**Blocking thickness at an orthogonal misfit dislocation**

Dear colleague,

A threading arm can be stopped in a film that exceeds its critical thickness. One arm, one misfit line across its path and one unknown height suffice to show this.

**Model.** The film extends from the interface, $z=0$, to the free surface, $z=h$. It carries a uniform residual strain $\varepsilon>0$, counted as a magnitude. The misfit line lies at $z=0$ and opposes glide with a strain $qb/z$, where $b$ is the Burgers vector length and $q>0$ a number. The arm passes through a channel between height $z$ and the surface, of depth $d=h-z$, if the net strain everywhere in the channel is at least $A/d$. The length $A>0$ contains the logarithm of the line energy, which I hold fixed.

The net strain $\varepsilon-qb/z$ rises with $z$, so the bottom of the channel decides. The arm passes if some $z$ between 0 and $h$ satisfies

$$\varepsilon\ \ge\ \frac{qb}{z}+\frac{A}{h-z}.$$

**General statement.** Multiply the right-hand side by $h$ and complete the square:

$$h\left(\frac{qb}{z}+\frac{A}{h-z}\right)=\left(\sqrt{qb}+\sqrt{A}\right)^2+\frac{\left[\sqrt{qb}\,(h-z)-\sqrt{A}\,z\right]^2}{z(h-z)}.$$

The last term is never negative, and it vanishes at $z^*=h\sqrt{qb}/(\sqrt{qb}+\sqrt{A})$. Hence the arm passes if and only if

$$\varepsilon h\ \ge\ \left(\sqrt{qb}+\sqrt{A}\right)^2.$$

Without the line the whole film is the channel, and the condition is $h\ge h_c=A/\varepsilon$. At the same $\varepsilon$ and $A$,

$$\frac{h_\text{block}}{h_c}=\left(1+\sqrt{\frac{qb}{A}}\right)^2.$$

**Your films.** Take a model of a partly relaxed SiGe film with 10 % germanium on Si(001), with assumed values $q=$ 0.08, $b=$ 0.38 nm, $A=$ 0.12 nm and $\varepsilon=$ 0.06 %. Then $h_c=$ 200 nm, the ratio is 2.26, and $h_\text{block}=$ 452 nm.

| $h$ (nm) | Least strain for passage (%) | Assumed strain (%) | Arm |
|---|---|---|---|
| 300 | 0.0904 | 0.06 | blocked |
| 800 | 0.0339 | 0.06 | passes |

The thinner film exceeds $h_c$ and still blocks the arm.

The least strain for passage falls with film thickness, and the misfit line raises it by the same factor of 2.26 at every $h$. The curves show this strain with and without the line, for fixed $q=$ 0.08, $b=$ 0.38 nm and $A=$ 0.12 nm. The assumed strain of 0.06 % meets them at $h_\text{block}$ and $h_c$ respectively; the film of 300 nm lies between these crossings, and that of 800 nm lies beyond both.

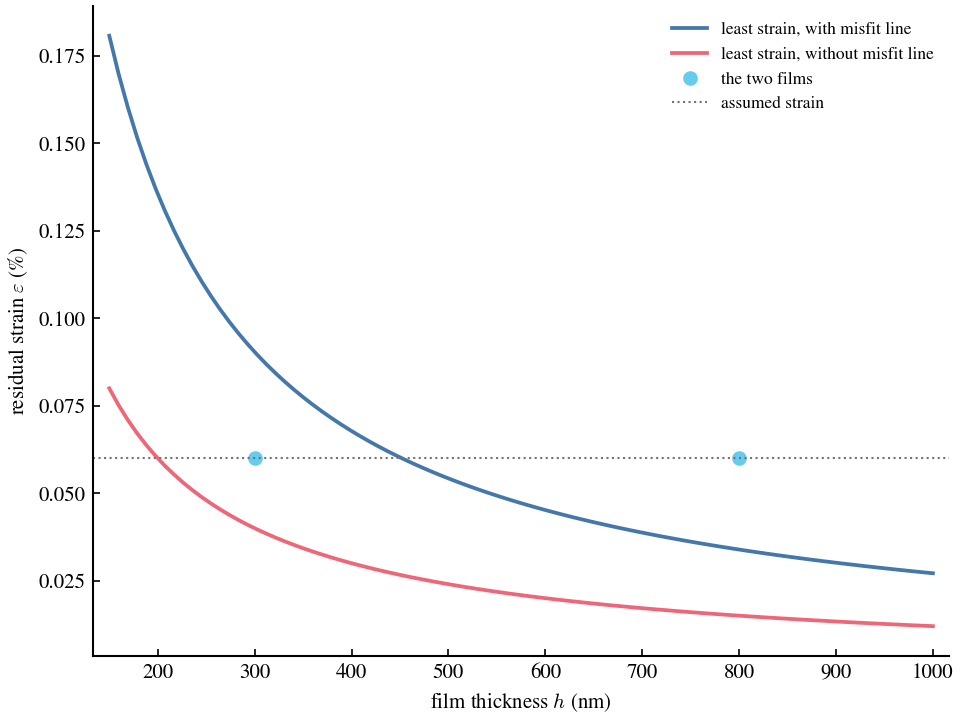

**Direct solution.** Clearing denominators in the passing condition gives

$$\varepsilon z^2-(\varepsilon h+qb-A)\,z+qbh\le 0,$$

so the limits of the channel bottom are

$$z_\pm=\frac{\varepsilon h+qb-A\pm\sqrt{(\varepsilon h+qb-A)^2-4\varepsilon h\,qb}}{2\varepsilon}.$$

At 300 nm the radicand is negative, and no channel exists. At 800 nm the bottom may lie anywhere from 69.8 nm to 581 nm.

**Comparison.** The radicand factorises as

$$\left[\varepsilon h-(\sqrt{qb}+\sqrt{A})^2\right]\left[\varepsilon h-(\sqrt{qb}-\sqrt{A})^2\right].$$

The general statement selects the larger zero as the threshold. There $z_+$ and $z_-$ merge at $z^*$, which for these parameters is 151 nm above the interface. The direct solution therefore closes its last channel at the same $h_\text{block}=$ 452 nm.

For a film of fixed thickness, the same condition gives the residual strain below which this line stops the arm: $(\sqrt{qb}+\sqrt{A})^2/h$, the second column of the table.